\section*{The Dirac point of the honeycomb lattice and its gap in a boron nitride model}

I treat independent electrons on a planar honeycomb lattice in the $xy$ plane, with one real $p_z$ orbital $|\mathbf r\rangle$ on each site $\mathbf r$. The orbitals are orthonormal. I leave out spin--orbit coupling, so spin doubles each level and I work with single-valued representations. The Hamiltonian is invariant under the space group and under time reversal $T$, which acts as complex conjugation.

With bond length $d$, the vectors from an A site to its three B neighbours are
\begin{equation}
\boldsymbol\delta_1=d\,(0,1),\qquad
\boldsymbol\delta_2=d\left(-\tfrac{\sqrt3}{2},-\tfrac12\right),\qquad
\boldsymbol\delta_3=d\left(\tfrac{\sqrt3}{2},-\tfrac12\right).
\end{equation}
The primitive vectors are $\mathbf a_1=\boldsymbol\delta_1-\boldsymbol\delta_2$ and $\mathbf a_2=\boldsymbol\delta_1-\boldsymbol\delta_3$. I put the origin at a hexagon centre, so that the sublattices are the lattice translates of $\mathbf r_A=\boldsymbol\delta_1$ and $\mathbf r_B=-\boldsymbol\delta_1$. For $N$ cells my Bloch sums are
\begin{equation}\label{eq:bloch}
|\mathbf k,s\rangle=\frac1{\sqrt N}\sum_{\mathbf r\in s}e^{i\mathbf k\cdot\mathbf r}|\mathbf r\rangle,\qquad
|\mathbf k+\mathbf G,s\rangle=e^{i\mathbf G\cdot\mathbf r_s}|\mathbf k,s\rangle,
\end{equation}
where $s=A,B$ and $\mathbf G$ is a reciprocal lattice vector. The Pauli matrices act on the ordered pair $(A,B)$. I write $\mathbf k=\mathbf K_\tau+\mathbf q$ near the zone corners
\begin{equation}
\mathbf K_\tau=\tau\left(\frac{4\pi}{3\sqrt3\,d},\,0\right),\qquad \tau=\pm1 .
\end{equation}
The operation $C_3$ is the counterclockwise rotation by $2\pi/3$ about $z$, the mirrors $M_x$, $M_y$, $M_z$ each reverse the named coordinate, and $\omega=e^{2\pi i/3}$.

\paragraph{Problem 1.} For identical atoms on both sublattices, find the point operations that leave $\mathbf K_\tau$ unchanged up to a reciprocal lattice vector.

\paragraph{Solution.} The point group about my origin is $D_{6h}$, of order 24. I start from the phases
\begin{equation}\label{eq:phases}
\mathbf K_\tau\cdot\boldsymbol\delta_j=0,\quad-\frac{2\pi\tau}{3},\quad\frac{2\pi\tau}{3}\qquad(j=1,2,3).
\end{equation}
Since $C_3$ sends $\boldsymbol\delta_j$ to $\boldsymbol\delta_{j+1}$ cyclically, $(C_3\mathbf K_\tau)\cdot\boldsymbol\delta_j=\mathbf K_\tau\cdot\boldsymbol\delta_{j-1}$. The vector $\mathbf G_\tau=C_3\mathbf K_\tau-\mathbf K_\tau$ therefore obeys
\begin{equation}\label{eq:G}
\mathbf G_\tau\cdot\mathbf a_1=0,\qquad
\mathbf G_\tau\cdot\mathbf a_2=2\pi\tau,\qquad
\mathbf G_\tau\cdot\boldsymbol\delta_1=\frac{2\pi\tau}{3}.
\end{equation}
The first two relations make it a reciprocal lattice vector. The mirrors $M_y$ and $M_z$ fix $\mathbf K_\tau$ itself, and together with $C_3$ they generate $D_{3h}$, of order 12.

Inversion sends $\mathbf K_\tau$ to $-\mathbf K_\tau$, which is inequivalent because $2\mathbf K_\tau\cdot\mathbf a_1=4\pi\tau/3$ is no multiple of $2\pi$. The group I seek is thus a proper subgroup of $D_{6h}$ with at least 12 elements, so it is $D_{3h}$. The space group is symmorphic, and its small irreps at $\mathbf K_\tau$ are the irreps of this little co-group multiplied by translation phases.

\paragraph{Problem 2.} Show that the two Bloch sums at $\mathbf K_\tau$ carry a two-dimensional irrep.

\paragraph{Solution.} A point operation $g$ moves an orbital to the site $g\mathbf r$, with a minus sign if it reverses $z$. Relabelling the sum in \eqref{eq:bloch} gives $g|\mathbf k,s\rangle=\pm|g\mathbf k,gs\rangle$, where $gs$ is the image sublattice.

The rotation preserves each sublattice, and \eqref{eq:bloch} with \eqref{eq:G} supplies the phase $e^{i\mathbf G_\tau\cdot\mathbf r_s}$, equal to $\omega^\tau$ on A and $\omega^{-\tau}$ on B. The mirror $M_y$ exchanges the sublattices, and $M_z$ reverses the sign of each orbital. Hence
\begin{equation}\label{eq:D}
D(C_3)=\begin{pmatrix}\omega^\tau&0\\0&\omega^{-\tau}\end{pmatrix},\qquad
D(M_y)=\sigma_x,\qquad D(M_z)=-\mathbb 1 .
\end{equation}
Taking traces of these matrices and their products, I find the characters
\begin{equation}
\begin{array}{c|cccccc}
 &E&2C_3&3C_2'&M_z&2S_3&3M_{\rm vertical}\\ \hline
\chi&2&-1&0&-2&1&0
\end{array}
\end{equation}
Their norm is
\begin{equation}
\frac1{12}\sum_g|\chi(g)|^2=\frac{4+2+0+4+2+0}{12}=1,
\end{equation}
so the representation is irreducible; it is the irrep $E''$. The Hamiltonian at $\mathbf K_\tau$ commutes with every $D(g)$, and by Schur's lemma it is a multiple of the unit matrix. The two levels coincide for any range and strength of hopping that respects the symmetry. I take their common energy as zero.

\paragraph{Problem 3.} Find the most general Hamiltonian to first order in $\mathbf q$.

\paragraph{Solution.} The phases in \eqref{eq:D} come from $\mathbf G_\tau$ and do not depend on $\mathbf q$. The same matrices therefore connect the Bloch sums at $\mathbf K_\tau+\mathbf q$ with those at $\mathbf K_\tau+g\mathbf q$, and invariance reads
\begin{equation}\label{eq:cov}
D(g)\,H_\tau(\mathbf q)\,D(g)^\dagger=H_\tau(g\mathbf q).
\end{equation}
For $g=C_3$ the diagonal elements must be invariant under the rotation. No nonzero in-plane vector is invariant, so they have no linear term. The off-diagonal element must satisfy
\begin{equation}
H_{AB}(C_3\mathbf q)=\omega^{2\tau}H_{AB}(\mathbf q)=\omega^{-\tau}H_{AB}(\mathbf q).
\end{equation}
The combinations $q_x\pm iq_y$ acquire the factors $\omega^{\pm1}$ under $C_3$. This selects $q_x-i\tau q_y$, and I write
\begin{equation}
H_{AB}=c_\tau\,(\tau q_x-iq_y),\qquad H_{BA}=H_{AB}^*,
\end{equation}
with a complex constant $c_\tau$. For $g=M_y$, equation \eqref{eq:cov} requires $H_{BA}(q_x,q_y)=H_{AB}(q_x,-q_y)$, which makes $c_\tau$ real. Time reversal gives $H_{-\tau}(-\mathbf q)=H_\tau(\mathbf q)^*$, so $c_{-\tau}=c_\tau^*$. One real constant remains, which I call $\hbar v$:
\begin{equation}\label{eq:dirac}
H_\tau(\mathbf q)=\hbar v\,(\tau q_x\sigma_x+q_y\sigma_y)+O(q^2).
\end{equation}
Because the Pauli matrices anticommute, the linear term squares to $(\hbar vq)^2\mathbb 1$. For $v\neq0$ the bands form the isotropic Dirac cone $E_\pm=\pm\hbar|v|q$.

\paragraph{Problem 4.} Calculate $v$ for a nearest-neighbour matrix element $-t$ with $t>0$. Decide whether symmetry fixes this value.

\paragraph{Solution.} Summing over the three bonds gives $H_{AB}=-tf(\mathbf k)$, with
\begin{equation}\label{eq:f}
f(\mathbf k)=\sum_je^{i\mathbf k\cdot\boldsymbol\delta_j}
=e^{ik_yd}+2e^{-ik_yd/2}\cos\frac{\sqrt3\,k_xd}{2}.
\end{equation}
At $\mathbf K_\tau$ the cosine is $-1/2$ and the corresponding sine is $\tau\sqrt3/2$. Thus $f=0$ there, with $\partial f/\partial k_x=-3\tau d/2$ and $\partial f/\partial k_y=3id/2$. I obtain
\begin{equation}\label{eq:v}
H_{AB}=\frac{3td}{2}(\tau q_x-iq_y)+O(q^2),\qquad v=\frac{3td}{2\hbar}.
\end{equation}

To settle the second question I add a matrix element $-t_3$ to the B sites at $-2\boldsymbol\delta_j$, which preserves the symmetry. It contributes $-t_3f(-2\mathbf k)$. By \eqref{eq:phases}, $e^{-2i\mathbf K_\tau\cdot\boldsymbol\delta_j}=e^{i\mathbf K_\tau\cdot\boldsymbol\delta_j}$, so the contribution equals $-t_3f(\mathbf K_\tau-2\mathbf q)$. The velocity becomes
\begin{equation}
v=\frac{3d\,(t-2t_3)}{2\hbar}.
\end{equation}
Symmetry therefore fixes the degeneracy and the form \eqref{eq:dirac}, while the value of $v$ depends on the hopping model. From here on I set $t_3=0$.

\paragraph{Problem 5.} Add the on-site energies $+m$ on A and $-m$ on B. Find the new little co-group, its representation and the gap.

\paragraph{Solution.} The potential adds $m\sigma_z$ at every $\mathbf k$. This term commutes with $D(C_3)$ and $D(M_z)$, but $\sigma_x\sigma_z\sigma_x=-\sigma_z$. For $m\neq0$ the six operations of $D_{3h}$ that exchange the sublattices are lost. The little co-group becomes $C_{3h}$, generated by $C_3$ and $M_z$.

This group is abelian, so its irreps are one-dimensional. The matrices \eqref{eq:D} for its generators are already diagonal: $E''$ splits into an A state with rotation eigenvalue $\omega^\tau$ and a B state with eigenvalue $\omega^{-\tau}$, both odd under $M_z$.

These two irreps are complex conjugates, so I check whether time reversal joins them. Both $T$ and the surviving mirror $M_x$ exchange the valleys. Their product fixes $\mathbf K_\tau$, but it maps each Bloch sum there onto itself and so forces no degeneracy. To first order in $\mathbf q$,
\begin{equation}\label{eq:massive}
H_\tau=\hbar v\,(\tau q_x\sigma_x+q_y\sigma_y)+m\sigma_z,\qquad
E_\pm=\pm\sqrt{m^2+\hbar^2v^2q^2}.
\end{equation}
Over the whole zone the nearest-neighbour model gives
\begin{equation}\label{eq:bands}
E_\pm(\mathbf k)=\pm\sqrt{m^2+t^2|f(\mathbf k)|^2}.
\end{equation}
Since $|f|$ vanishes at $\mathbf K_\tau$, both band edges lie there and the gap is direct. Expanding \eqref{eq:massive} for $\hbar vq\ll|m|$ gives $E_\pm=\pm(|m|+\hbar^2q^2/2\mu)$, where $\mu$ is the band mass of electrons and holes alike. The gap and this mass are
\begin{equation}\label{eq:gap}
E_g=2|m|,\qquad \mu=\frac{|m|}{v^2}.
\end{equation}

\paragraph{Problem 6.} For $m>0$, find which circular polarisation drives the electric-dipole transition across the gap in each valley.

\paragraph{Solution.} I take light at normal incidence whose field rotates counterclockwise ($\eta=+1$) or clockwise ($\eta=-1$) in the $xy$ plane. Absorption proceeds through the velocity component $\hat v_\eta=\hat v_x+i\eta\hat v_y$, which obeys $C_3\hat v_\eta C_3^{-1}=\omega^{-\eta}\hat v_\eta$.

For $m>0$ the lower state at $\mathbf K_\tau$ is the B sum and the upper state is the A sum. A nonzero matrix element requires $\omega^{-\eta}\omega^{-\tau}=\omega^{\tau}$, that is, $\eta\equiv-2\tau\equiv\tau$ modulo 3.

To find its size I take the position operator diagonal in the site basis, so that $\hat{\mathbf v}=\hbar^{-1}\nabla_{\mathbf q}H_\tau$. Then \eqref{eq:massive} gives
\begin{equation}\label{eq:select}
\langle\mathbf K_\tau,A|\hat v_\eta|\mathbf K_\tau,B\rangle=v\,(\tau+\eta).
\end{equation}
Its magnitude is $2v$ for $\eta=\tau$ and zero for $\eta=-\tau$, as the rotation eigenvalues require.

\paragraph{Problem 7.} Apply these results to a model of monolayer hexagonal boron nitride. Find the velocity, gap, band mass and absorption edge, and compare \eqref{eq:massive} with \eqref{eq:bands} at a distance $q=1$ nm$^{-1}$ on either side of $\mathbf K_+$ along $x$.

\paragraph{Solution.} I place boron on A and nitrogen on B, with two $p_z$ electrons per cell, which fill the lower band. I assume $d=0.145$ nm, $t=2.5$ eV and $m=3$ eV, with boron at the higher energy. All numbers below belong to this model.

The two species cannot be exchanged by a symmetry, so the little co-group is $C_{3h}$ and the Dirac degeneracy is lifted. Equations \eqref{eq:v} and \eqref{eq:gap} give
\begin{equation}
v=826\ \mathrm{km/s},\qquad
E_g=6\ \mathrm{eV},\qquad
\mu=0.773\,m_e,
\end{equation}
where $m_e$ is the free-electron mass. At the zone-edge midpoint $(0,2\pi/3d)$ I have $|f|=1$, and the bands are 7.81 eV apart. At the zone centre $|f|=3$, and they are 16.2 eV apart.

For the comparison I put $q_y=0$ and $u=\sqrt3\,q_xd/2$ in \eqref{eq:f}:
\begin{equation}
f=1-\cos u-\sqrt3\sin u=-\frac{3q_xd}{2}\left[1-\frac{q_xd}{4}+O(q_x^2d^2)\right].
\end{equation}
The leading relative correction to the linear coupling thus has magnitude $qd/4$, here 3.6 percent. The lattice band \eqref{eq:bands} lies 45.2 meV above the conduction edge at $q_x=+q$ and 52.2 meV above it at $q_x=-q$. The Dirac form \eqref{eq:massive} gives 48.9 meV on both sides, between the two lattice values.

How far from $\mathbf K_+$ does the Dirac form follow the lattice band? I plot both for the upper band $E_+=-E_-$ along $q_y=0$, with $d=0.145$ nm and $t=2.5$ eV, for $m=3$ eV and for identical atoms, $m=0$. The on-site energy rounds the tip of the cone into a minimum at $E_g/2$, and in both cases the two forms stay close within a few nm$^{-1}$ of the corner, while the lattice band lies above the Dirac form for $q_x<0$ and below it for $q_x>0$ throughout the range shown.

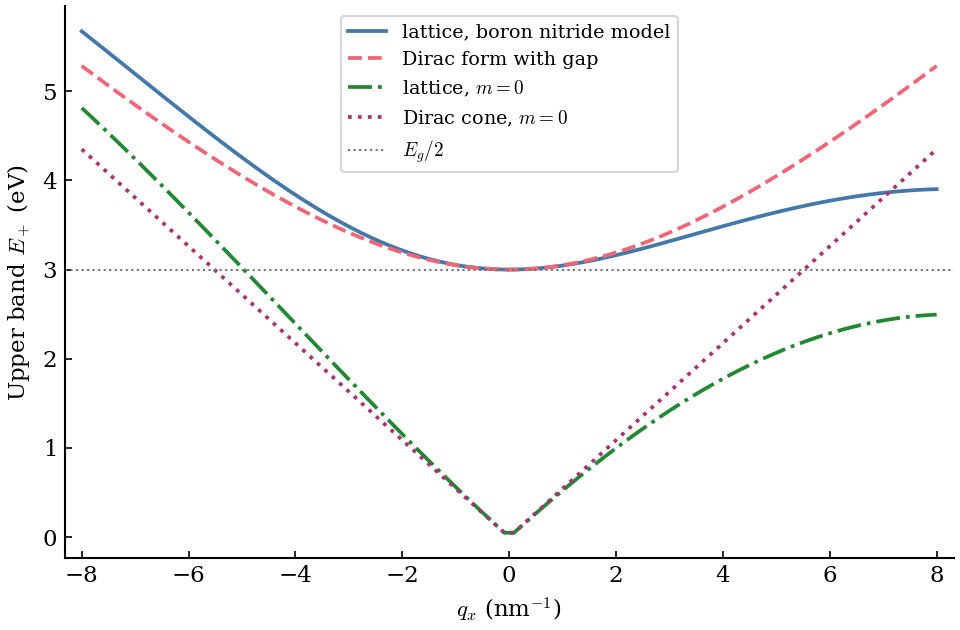

At $\mathbf K_\tau$ the valence state of the model lies entirely on nitrogen and the conduction state entirely on boron. Independent-electron absorption begins at the wavelength $hc/E_g=207$ nm. By \eqref{eq:select}, counterclockwise light at this edge transfers an electron from the nitrogen to the boron sublattice at $\mathbf K_+$, and clockwise light does so at $\mathbf K_-$.